\section*{Short-time Gaussian decay and the one-dimensional reflection principle}

A molecule absorbs a photon and is carried to a repulsive potential. If the potential is steep enough, the spectrum is a broad band whose shape records where the nuclei were before absorption. This guide derives that shape from the first few moments of wavepacket motion. At each \textbf{Predict} prompt, cover the text below it and write down your answer before reading on.

\subsection*{1. Premises and conventions}

Let $x=R-R_e$ be the displacement of a diatomic bond from its ground-state equilibrium length, $p$ the conjugate momentum and $m$ the reduced mass. The premises are these.

\begin{itemize}
\item Rotation is left out, and $x$ runs over the whole real line.
\item The ground-state potential is $\tfrac12 m\omega_0^2x^2$. Its minimum is the zero of energy, and the molecule starts in $v=0$ with energy $\hbar\omega_0/2$.
\item The excited-state potential is linear, $V(x)=V_0+V'x$ with $V'\neq0$, and is coupled to no further electronic state.
\item The transition dipole component $\mu$ along the light polarisation does not depend on $x$ (Condon approximation).
\item The light is weak and monochromatic, so that Fermi's golden rule applies.
\end{itemize}

The initial wavefunction is
\begin{equation}
\chi_0(x)=(2\pi s^2)^{-1/4}e^{-x^2/4s^2},\qquad s^2=\frac{\hbar}{2m\omega_0}.
\label{chi}
\end{equation}
Here $s^2$ is the variance of the density $|\chi_0|^2$. The excited-state Hamiltonian is
\begin{equation}
H=T+V_0+V'x,\qquad T=\frac{p^2}{2m}.
\end{equation}

\subsection*{2. From cross section to correlation function}

A field $\mathcal E_0\cos\omega t$ contains the absorbing component with amplitude $\mathcal E_0/2$. The golden rule, summed over the eigenstates of $H$, gives the rate
\begin{equation}
\Gamma=\frac{2\pi}{\hbar}\left(\frac{\mu\mathcal E_0}{2}\right)^2S(E),\qquad
S(E)=\langle\chi_0|\delta(E-H)|\chi_0\rangle ,
\end{equation}
where energy conservation fixes
\begin{equation}
E=\hbar\omega+\tfrac12\hbar\omega_0 .
\label{photon}
\end{equation}
The cross section is the absorbed power $\hbar\omega\Gamma$ divided by the intensity $\tfrac12\epsilon_0c\mathcal E_0^2$:
\begin{equation}
\sigma(\omega)=\frac{\pi\omega\mu^2}{\epsilon_0c}\,S(E).
\label{cross}
\end{equation}
Thus $\sigma/\omega$ is proportional to $S$. The factor $\omega$ must be divided out before the shape is compared with a density.

\textbf{Predict.} Which function of time has $S(E)$ as its Fourier transform?

Write the delta function as a time integral,
\begin{equation}
\delta(E-H)=\frac1{2\pi\hbar}\int_{-\infty}^{\infty}e^{i(E-H)t/\hbar}\,dt ,
\end{equation}
and take its expectation value in $\chi_0$:
\begin{equation}
S(E)=\frac1{2\pi\hbar}\int_{-\infty}^{\infty}e^{iEt/\hbar}C(t)\,dt,\qquad
C(t)=\langle\chi_0|e^{-iHt/\hbar}|\chi_0\rangle .
\label{fourier}
\end{equation}
The function $C(t)$ is the overlap of the moving wavepacket with its own starting form. A fast loss of overlap gives a broad spectrum.

\subsection*{3. Splitting the propagator}

The operators $T$ and $x$ do not commute, so the exponential of their sum is not the product of their exponentials. For a linear potential, a symmetric product needs only an extra phase. Try
\begin{equation}
e^{-iHt/\hbar}=e^{-iV_0t/\hbar}\,e^{i\theta(t)}\,K\,e^{-iTt/\hbar}\,K,\qquad
K=e^{-iV'xt/2\hbar},
\label{split}
\end{equation}
with $\theta(0)=0$. Both sides equal the identity at $t=0$. They agree at all times if the right side, called $U$, obeys $i\hbar\,\dot U U^{-1}=H$.

Two conjugation rules are needed. Since $p=-i\hbar\,d/dx$,
\begin{equation}
K\,p\,K^{-1}=p+\tfrac12V't .
\end{equation}
In the momentum representation $x=i\hbar\,d/dp$, and differentiating the kinetic phase gives
\begin{equation}
e^{-iTt/\hbar}\,x\,e^{iTt/\hbar}=x-\frac{pt}{m}.
\end{equation}
Differentiating the factors of $U$ from left to right then yields
\begin{equation}
i\hbar\,\dot UU^{-1}=V_0-\hbar\dot\theta+\frac{V'x}{2}
+\frac{(p+\frac12V't)^2}{2m}
+\frac{V'}{2}\left[x-\frac{(p+\frac12V't)t}{m}\right].
\end{equation}

\textbf{Predict.} Expand the right side. What happens to the terms linear in $p$, and what is left over?

The terms $\pm V'pt/2m$ cancel. The terms in $V'^2t^2$ add to $\tfrac18-\tfrac14=-\tfrac18$ in units of $V'^2t^2/m$. Hence
\begin{equation}
i\hbar\,\dot UU^{-1}=H-\hbar\dot\theta-\frac{V'^2t^2}{8m},
\end{equation}
and the condition is met by
\begin{equation}
\theta(t)=-\frac{V'^2t^3}{24m\hbar}.
\end{equation}

\subsection*{4. The correlation function on a linear slope}

The momentum wavefunction of \eqref{chi} is
\begin{equation}
\phi_0(p)=(2\pi\sigma_p^2)^{-1/4}e^{-p^2/4\sigma_p^2},\qquad \sigma_p=\frac{\hbar}{2s}.
\end{equation}
The right-hand $K$ in \eqref{split} acts on the ket and turns $\phi_0(p)$ into $\phi_0(p+\tfrac12V't)$. The left-hand $K$ acts on the bra as $K^\dagger$ and gives $\phi_0(p-\tfrac12V't)$.

\textbf{Predict.} The two Gaussians are centred a distance $|V'|t$ apart (for $t>0$). Which factor of their product does not depend on $p$?

The squares add to $2p^2+\tfrac12V'^2t^2$, so
\begin{equation}
\phi_0(p-\tfrac12V't)\,\phi_0(p+\tfrac12V't)
=\frac{e^{-p^2/2\sigma_p^2}}{\sqrt{2\pi\sigma_p^2}}\;e^{-V'^2t^2/8\sigma_p^2}.
\end{equation}
With $\sigma_p^2=\hbar^2/4s^2$ the last factor is $e^{-V'^2s^2t^2/2\hbar^2}$. What remains is the average of the kinetic phase $e^{-ip^2t/2m\hbar}$ over a normalised Gaussian:
\begin{equation}
\int\frac{dp}{\sqrt{2\pi\sigma_p^2}}
\exp\left[-\frac{p^2}{2\sigma_p^2}\left(1+\frac{i\sigma_p^2t}{m\hbar}\right)\right]
=\left(1+\frac{i\omega_0t}{2}\right)^{-1/2},
\end{equation}
because $\sigma_p^2/m\hbar=\hbar/4ms^2=\omega_0/2$. The principal root applies, since the real part of the bracket is positive. Collecting the factors,
\begin{equation}
C(t)=\frac{e^{-iV_0t/\hbar}\,e^{-iV'^2t^3/24m\hbar}}{\sqrt{1+i\omega_0t/2}}\;
e^{-V'^2s^2t^2/2\hbar^2}.
\label{full}
\end{equation}
No short-time approximation has been made up to this point.

\subsection*{5. What ``short time'' has to mean}

The modulus of \eqref{full} is
\begin{equation}
|C(t)|=\left(1+\frac{\omega_0^2t^2}{4}\right)^{-1/4}e^{-V'^2s^2t^2/2\hbar^2}.
\end{equation}

\textbf{Predict.} Expand this to order $t^2$. Does the slope alone set the coefficient?

It does not. The expansion is
\begin{equation}
|C(t)|=1-\frac{t^2}{2\hbar^2}\left(V'^2s^2+\frac{\hbar^2\omega_0^2}{8}\right)+O(t^4).
\label{curv}
\end{equation}
The bracket is the variance of $H$ in the state $\chi_0$. Its first term is the spread of potential energy, and its second is the spread of kinetic energy. A small $t$ does not remove the second term. A steep slope is needed as well.

To state this condition, define an energy width, a decay time and a dimensionless ratio:
\begin{equation}
\Delta=|V'|s,\qquad \tau=\frac{\hbar}{\Delta},\qquad
\varepsilon=\frac{\hbar\omega_0}{\Delta}=\omega_0\tau .
\end{equation}
Put $u=t/\tau$. Equation \eqref{chi} gives $\hbar/m=2\omega_0s^2$, so the cubic phase becomes $V'^2t^3/24m\hbar=\varepsilon u^3/12$. Then
\begin{equation}
C=e^{-iV_0t/\hbar}\,e^{-u^2/2}\,
\frac{e^{-i\varepsilon u^3/12}}{\sqrt{1+i\varepsilon u/2}} .
\label{scaled}
\end{equation}
The last fraction tends to 1 as $\varepsilon\to0$ at fixed $u$. For $\varepsilon\ll1$ the correlation function during its decay is therefore
\begin{equation}
C(t)\simeq e^{-iV_0t/\hbar}e^{-V'^2s^2t^2/2\hbar^2},\qquad
|C(t)|\simeq e^{-V'^2s^2t^2/2\hbar^2}.
\label{gauss}
\end{equation}

\textbf{Predict.} Does the overlap decay because the packet has moved away, or because it has gained momentum?

By Ehrenfest's theorem the packet feels the constant force $-V'$. After a time $\tau$ its mean momentum has magnitude $|V'|\tau=\hbar/s=2\sigma_p$, which is twice the momentum spread. Its mean displacement has magnitude
\begin{equation}
\frac{|V'|\tau^2}{2m}=\frac{\hbar^2}{2m|V'|s^2}=\varepsilon s ,
\end{equation}
a fraction $\varepsilon$ of the position spread. For $\varepsilon\ll1$ the overlap is lost in momentum space while the density has hardly shifted.

\subsection*{6. The spectrum and its width}

Insert \eqref{gauss} into \eqref{fourier}. The Fourier transform of a Gaussian is a Gaussian with reciprocal width:
\begin{equation}
S_{\mathrm r}(E)=\frac1{2\pi\hbar}\int_{-\infty}^{\infty}e^{i(E-V_0)t/\hbar}e^{-t^2/2\tau^2}dt
=\frac{1}{\sqrt{2\pi}\,\Delta}\exp\left[-\frac{(E-V_0)^2}{2\Delta^2}\right].
\label{spec}
\end{equation}
Half of the peak value is reached where $(E-V_0)^2=2\Delta^2\ln2$. The full width at half maximum on the energy scale is
\begin{equation}
W=2\sqrt{2\ln2}\;|V'|\,s .
\label{fwhm}
\end{equation}
By \eqref{photon} the photon energy differs from $E$ by a constant. In the reflection approximation, $\sigma/\omega$ plotted against $\hbar\omega$ has the same width $W$ and is centred at $V_0-\tfrac12\hbar\omega_0$. On the scale of $\omega$ the width is $W/\hbar$.

\subsection*{7. The spectrum as a reflected density}

\textbf{Predict.} Suppose $T$ is deleted from $H$, so that the nuclei are frozen. What spectrum results?

Each position $x$ then absorbs at its own potential energy, with weight $|\chi_0(x)|^2$:
\begin{equation}
\int_{-\infty}^{\infty}|\chi_0(x)|^2\,\delta(E-V_0-V'x)\,dx=\frac{|\chi_0(x_E)|^2}{|V'|},\qquad
x_E=\frac{E-V_0}{V'} .
\end{equation}
The factor $1/|V'|$ comes from the change of variable in the delta function. Substituting \eqref{chi} gives
\begin{equation}
\frac{|\chi_0(x_E)|^2}{|V'|}
=\frac{1}{\sqrt{2\pi}\,s|V'|}\exp\left[-\frac{(E-V_0)^2}{2V'^2s^2}\right]=S_{\mathrm r}(E).
\label{reflect}
\end{equation}
This is the reflection principle. With $R(E)=R_e+x_E$, the ground-state density is carried up to the line $V(R)$ and turned onto the energy axis. For a repulsive curve $V'<0$, so short bonds supply the high-energy side of the band.

\subsection*{8. A bound on the error}

Equation \eqref{scaled} also limits the difference between $S$ and $S_{\mathrm r}$. For real $z$ and $y$,
\begin{equation}
|e^{-iz}-1|\le|z|,\qquad \left|(1+iy)^{-1/2}-1\right|\le\tfrac12|y| .
\end{equation}
The second inequality holds because the derivative with respect to $y$ has modulus $\tfrac12(1+y^2)^{-3/4}\le\tfrac12$.

\textbf{Predict.} How do these two inequalities combine for the fraction in \eqref{scaled}?

For $|a|=1$ one has $|ab-1|\le|a-1|+|b-1|$. The fraction therefore differs from 1 by at most $\varepsilon|u|^3/12+\varepsilon|u|/4$. Under the Fourier integral,
\begin{equation}
|S-S_{\mathrm r}|\le\frac{1}{2\pi\Delta}\int_{-\infty}^{\infty}e^{-u^2/2}
\left(\frac{\varepsilon|u|^3}{12}+\frac{\varepsilon|u|}{4}\right)du
=\frac{1}{2\pi\Delta}\,\frac{5\varepsilon}{6}.
\end{equation}
Dividing by the peak value $1/\sqrt{2\pi}\Delta$ of $S_{\mathrm r}$ gives
\begin{equation}
\frac{|S(E)-S_{\mathrm r}(E)|}{S_{\mathrm r}(V_0)}\le\frac{5\,\varepsilon}{6\sqrt{2\pi}}
\qquad\text{for every }E .
\label{bound}
\end{equation}
The reflection formula thus becomes accurate on the scale of its peak as $\varepsilon\to0$.

\subsection*{9. Numerical illustration: a model Br$_2$ visible continuum}

Consider a model diatomic with two bromine atoms of mass 78.918 amu each, so that $m=39.459$ amu. The remaining parameters are assumed: a vibrational quantum $\hbar\omega_0=40$ meV, a slope $V'=-5$ eV/\AA\ and a vertical energy $V_0=3.0$ eV above the ground-state minimum. The results below belong to this model.

\textbf{Predict.} Which two quantities are needed before the width can be found?

They are the position spread and the slope. Equation \eqref{chi} gives $s=0.0364$ \AA. Then
\begin{equation}
\Delta=|V'|s=0.182\ \text{eV},\qquad
W=2\sqrt{2\ln2}\,\Delta=0.428\ \text{eV}.
\end{equation}
The Gaussian factor of $|C(t)|$ falls to $e^{-1/2}$ at $\tau=3.62$ fs, whereas the ground-state vibrational period $2\pi/\omega_0$ is 103 fs.

The reflected band in $\sigma/\omega$ is centred at $\hbar\omega=V_0-\tfrac12\hbar\omega_0=2.98$ eV. This photon energy corresponds to a vacuum wavelength of 416 nm, inside the visible range taken here as 400 to 700 nm. The half-maximum points of the reflected band lie at 2.77 eV and 3.19 eV. By reflection, the upper one comes from bonds shorter than $R_e$ by $\sqrt{2\ln2}\,s=0.0428$ \AA, and the lower one from bonds longer by the same amount.

The control ratio is $\varepsilon=0.220$, and \eqref{bound} limits the error to 7.31 \% of the peak height. As a check at one energy, take $E=V_0+\Delta$ and integrate \eqref{fourier} numerically with the full correlation function \eqref{full}. The result lies above the reflected Gaussian by 5.72 \% of the peak height, within the bound.

Near half maximum, the full spectrum lies above the reflected Gaussian on the high-energy side and below it on the low-energy side. The curves give $\sigma/\omega$ against photon energy, relative to the peak of the reflected band, for $m=39.459$ amu, $\hbar\omega_0=40$ meV, $V'=-5$ eV/\AA\ and $V_0=3.0$ eV. The vertical line marks the energy of the check, $E=V_0+\Delta$.

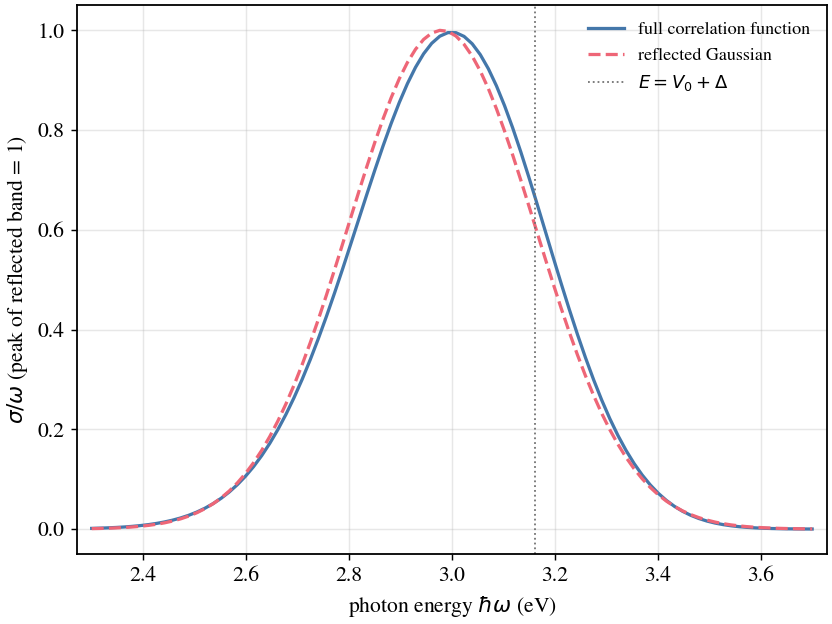

